# Spalling depth and the balance of crack-tip shear

A film of thickness $h$ under equal biaxial tension $S$ can drive a crack through the brittle substrate beneath it, parallel to the interface at depth $d$. Releasing the film's force and releasing its bending moment produce crack-tip shear of opposite sign. The shear factor $K_{II}$ is a property of the stress field, whereas the spall depth is a distance, measured from the interface down to the crack. They are linked because a growing crack turns until its shear vanishes. The figure shows both for a film and a very thick substrate with equal elastic constants.

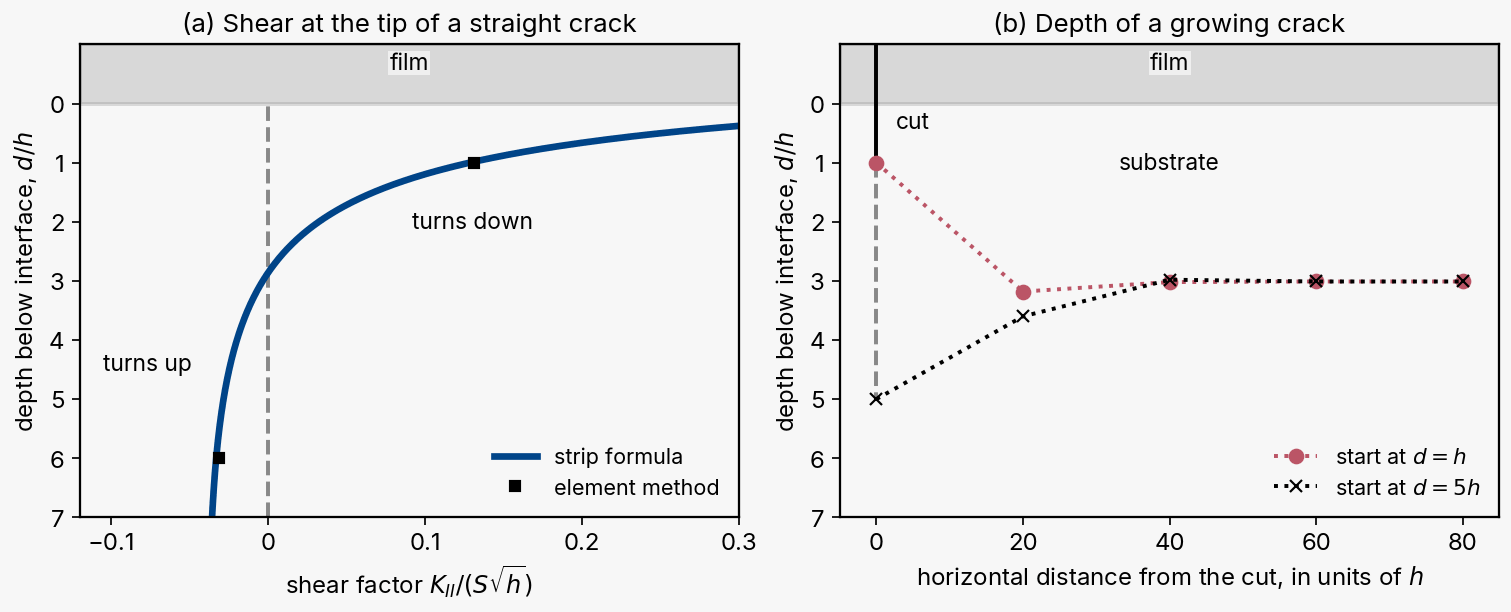

## From path to stress

In (a), the strip formula gives the shear for straight cracks at fixed depths. In (b), a separate element calculation lets cracks grow and turn in response to their own shear, with the pull of the film beyond the cut balanced. The common level reached by the two paths lies about $0.15h$ deeper than the blue curve's crossing of the dashed line.

The slope of the curve converts this length into a stress quantity. Between depths of $2h$ and $4h$, $K_{II}$ falls by about $0.05\,S\sqrt h$, or $0.025\,S\sqrt h$ per film thickness. The offset therefore corresponds to

$$|\Delta K_{II}|\approx0.15\times0.025\,S\sqrt h\approx0.004\,S\sqrt h.$$

The opening factor near the crossing is $K_I\approx0.58\,S\sqrt h$, so the two calculations differ in shear by less than 1% of the opening. Part of even this difference comes from the finite growth step, since shorter steps bring the settled path closer to the crossing.

## Sensitivity

The settled depth marks where the two shear contributions cancel, and a slight change in their balance moves it far. For a straight crack near the crossing, one whole film thickness of depth changes $K_{II}/K_I$ by only about $0.025/0.58\approx0.04$, equivalent to roughly 2.5° in the phase angle $\arctan(K_{II}/K_I)$. A small error in the calculated balance, or a small shift caused by unequal stiffness or a thinner substrate, therefore becomes a conspicuous change in depth.